# Cage and escape products of a sulfonium salt: rate ratios from three films

**Question.** I have three softened films of one model polymer at 400 K, above its glass transition. They hold the same model sulfonium salt and differ in plasticiser content, hence in the local viscosity $\eta$ that sets the friction on the photofragments. From the product ratio and the acid yield I want the strength of the viscosity law, the yield of geminate pairs and the ratio of recombination to rearrangement.

The readings below are made for this exercise and rounded as data are. $R$ is the molar ratio of cage product to escape product, and $\Phi$ is the number of acid molecules per absorbed photon.

| Film | $\eta$ / (Pa s) | $R$ | $\Phi$ |
|---|---|---|---|
| A | 0.004 | 0.41 | 0.417 |
| B | 0.012 | 1.17 | 0.329 |
| C | 0.040 | 3.9 | 0.275 |

The relative standard errors are $s_R$ = 4 %, $s_\Phi$ = 2 % and $s_\eta$ = 3 %. I take all errors as independent and propagate them to first order; $T$ carries no error. I infer the parameters from A and C and keep B for a test.

## Model

An absorbed photon gives a geminate pair with probability $\phi_d$. The pair recombines to the starting salt, rearranges in the cage or escapes, with constant first-order rates $k_b$, $k_r$ and $k_e$. Escaped fragments do not meet again. Each of the two product paths gives one counted product molecule and one acid molecule, and there is no other acid source.

With $k=k_b+k_r+k_e$, the pair survives to time $t$ with probability $e^{-kt}$. The fraction that rearranges is

$$\int_0^\infty k_r e^{-kt}\,dt=\frac{k_r}{k},$$

and the fraction that escapes is $k_e/k$. Hence

$$R=\frac{k_r}{k_e},\qquad \Phi=\phi_d\,\frac{k_r+k_e}{k_b+k_r+k_e}.$$

For escape I take the Stokes–Einstein law for two independent spheres of radii $\rho_1,\rho_2$ with stick boundaries. Their relative diffusion coefficient is $D=\frac{k_BT}{6\pi\eta}\left(\frac1{\rho_1}+\frac1{\rho_2}\right)$. With $k_e=gD$ and a fixed geometric factor $g$ (unit 1/length²), $k_e=\gamma T/\eta$, where $\gamma$ is constant. I also hold $k_r$, $k_b$ and $\phi_d$ equal in the three films. Then

$$R=\kappa\,\frac{\eta}{T},\qquad \kappa=\frac{k_r}{\gamma}.$$

Multiplying $k_b$, $k_r$ and $\gamma$ by one common factor changes neither $R$ nor $\Phi$. My data therefore fix ratios of rates, and the unknowns are $\kappa$, $\phi_d$ and $\beta=k_b/k_r$.

## Step 1: the viscosity law

First I let the exponent float, $R\propto\eta^n$ at fixed $T$:

$$n=\frac{\ln(R_C/R_A)}{\ln(\eta_C/\eta_A)},\qquad
\sigma_n=\frac{\sqrt{2(s_R^2+n^2s_\eta^2)}}{\ln(\eta_C/\eta_A)}.$$

The error follows from differentiating $n$ with respect to the four logarithms. I get $n$ = 0.98 ± 0.03, which agrees with $n=1$ within one standard error. This tests the viscosity dependence; the factor $1/T$ rests on the Stokes–Einstein premise, since all films have the same temperature.

With $n=1$, I average the two estimates of $\ln\kappa$:

$$\kappa=T\sqrt{\frac{R_AR_C}{\eta_A\eta_C}},\qquad
\frac{\sigma_\kappa}{\kappa}=\sqrt{\frac{s_R^2+s_\eta^2}{2}}.$$

This gives $\kappa$ = 4.00 × 10⁴ K/(Pa s), with a relative standard error of 3.5 %. Rearrangement and escape are equally fast at $\eta=T/\kappa$ = 0.0100 ± 0.0004 Pa s.

## Step 2: a straight line for the acid yield

Let $x=R/(1+R)$, the cage fraction of the products, and $y=1/\Phi$. Since $k_r+k_e=k_r/x$,

$$y=\frac1{\phi_d}\left(1+\frac{k_b}{k_r+k_e}\right)=a+bx,\qquad a=\frac1{\phi_d},\quad b=\frac{\beta}{\phi_d}.$$

The viscosity has dropped out, so its error doesn't enter this step. With $\Delta=x_C-x_A$, the line through A and C gives

$$\phi_d=\frac{\Delta}{x_Cy_A-x_Ay_C},\qquad \beta=\frac{y_C-y_A}{x_Cy_A-x_Ay_C}.$$

The coordinates are $x_A$ = 0.291, $y_A$ = 2.40, $x_C$ = 0.796 and $y_C$ = 3.64. They give $\phi_d$ = 0.593 and $\beta$ = 1.45.

## Step 3: how the errors carry through

Both coordinates of a point are uncertain. What moves the line is the combination $\epsilon_i=\delta y_i-b\,\delta x_i$. From $\delta y_i=-y_i\,\delta\ln\Phi_i$ and $\delta x_i=x_i(1-x_i)\,\delta\ln R_i$,

$$\sigma_i^2=(y_is_\Phi)^2+\left[b\,x_i(1-x_i)s_R\right]^2.$$

Differentiating $b=(y_C-y_A)/\Delta$ and $a=y_A-bx_A$ gives

$$\delta b=\frac{\epsilon_C-\epsilon_A}{\Delta},\qquad
\delta a=\frac{x_C\epsilon_A-x_A\epsilon_C}{\Delta}.$$

Now $\delta\phi_d=-\phi_d^2\,\delta a$ and $\delta\beta=(\delta b-\beta\,\delta a)/a$. With $a(1+\beta x_i)=y_i$ the second becomes

$$\delta\beta=\frac{\phi_d^2}{\Delta}\,(y_A\epsilon_C-y_C\epsilon_A).$$

The errors of A and C are independent, so

$$\sigma_{\phi_d}=\frac{\phi_d^2}{\Delta}\sqrt{x_C^2\sigma_A^2+x_A^2\sigma_C^2},\qquad
\sigma_\beta=\frac{\phi_d^2}{\Delta}\sqrt{y_C^2\sigma_A^2+y_A^2\sigma_C^2}.$$

The numbers are $\sigma_{\phi_d}$ = 0.033 and $\sigma_\beta$ = 0.18. The factor $1/\Delta$ shows why I chose the outer films: at given $\phi_d$, $x_i$, $y_i$ and $\sigma_i$ in the numerators, a short lever arm inflates both errors.

The two results share the same $\epsilon_A$ and $\epsilon_C$. Their correlation coefficient is

$$c=\frac{x_Cy_C\sigma_A^2+x_Ay_A\sigma_C^2}{\sqrt{x_C^2\sigma_A^2+x_A^2\sigma_C^2}\,\sqrt{y_C^2\sigma_A^2+y_A^2\sigma_C^2}},$$

here 0.96. An estimate of $\phi_d$ that is too high thus tends to come with a $\beta$ that is too high.

## Step 4: film B as a test

The viscosity law predicts $R_B=\kappa\eta_B/T$ = 1.20, against the reading 1.17. The difference of the logarithms has standard error $\sqrt{\tfrac32(s_R^2+s_\eta^2)}$, and the deviation is 0.4 standard errors.

For the yield I enter the measured $x_B$ in the line and get $\Phi_B$ = 0.333, against 0.329. With $w=(x_B-x_A)/\Delta$, the residual $y_B-a-bx_B$ changes by $\epsilon_B-(1-w)\epsilon_A-w\epsilon_C$. Its variance is $\sigma_B^2+(1-w)^2\sigma_A^2+w^2\sigma_C^2$, and the deviation is 0.4 standard errors. Both readings agree with the model within one standard error.

## Step 5: the limit of high viscosity

As $\eta\to\infty$, $R$ grows without bound, but $x\to1$ and the acid yield tends to

$$\Phi_\infty=\frac{\phi_d}{1+\beta}=\frac1{a+b}.$$

Rearrangement in the cage still releases acid when escape has stopped. Adding $\delta a$ and $\delta b$ gives

$$\sigma_{\Phi_\infty}=\frac{\Phi_\infty^2}{\Delta}\sqrt{(1-x_C)^2\sigma_A^2+(1-x_A)^2\sigma_C^2}.$$

So $\Phi_\infty$ = 0.242 ± 0.006. Had I combined $\sigma_{\phi_d}$ and $\sigma_\beta$ as if independent, I would have found an error of 0.022, which is too large because the correlated shifts of $\phi_d$ and $1+\beta$ partly cancel in the quotient.

The acid yield falls from a plateau at $\phi_d$ to a lower one at $\Phi_\infty$ as the viscosity rises, and the readings of all three films lie on the slope between them. The curve is the model's $\Phi$ against $\eta$ at 400 K, with $\kappa$ = 4.00 × 10⁴ K/(Pa s), $\phi_d$ = 0.593 and $\beta$ = 1.45 held fixed.

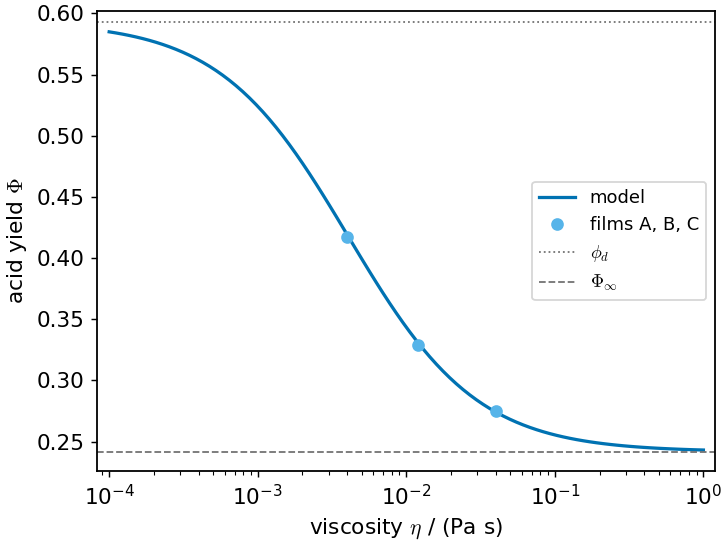

## Result

| Parameter | Value | Standard error |
|---|---|---|
| $\kappa$ / (K Pa⁻¹ s⁻¹) | 4.00 × 10⁴ | 1400 |
| $\phi_d$ | 0.593 | 0.033 |
| $\beta=k_b/k_r$ | 1.45 | 0.18 |

For this model film, the cage/escape ratio follows $\kappa\eta/T$, while the acid yield falls from $\phi_d$ at low viscosity to $\phi_d/(1+\beta)$ at high viscosity.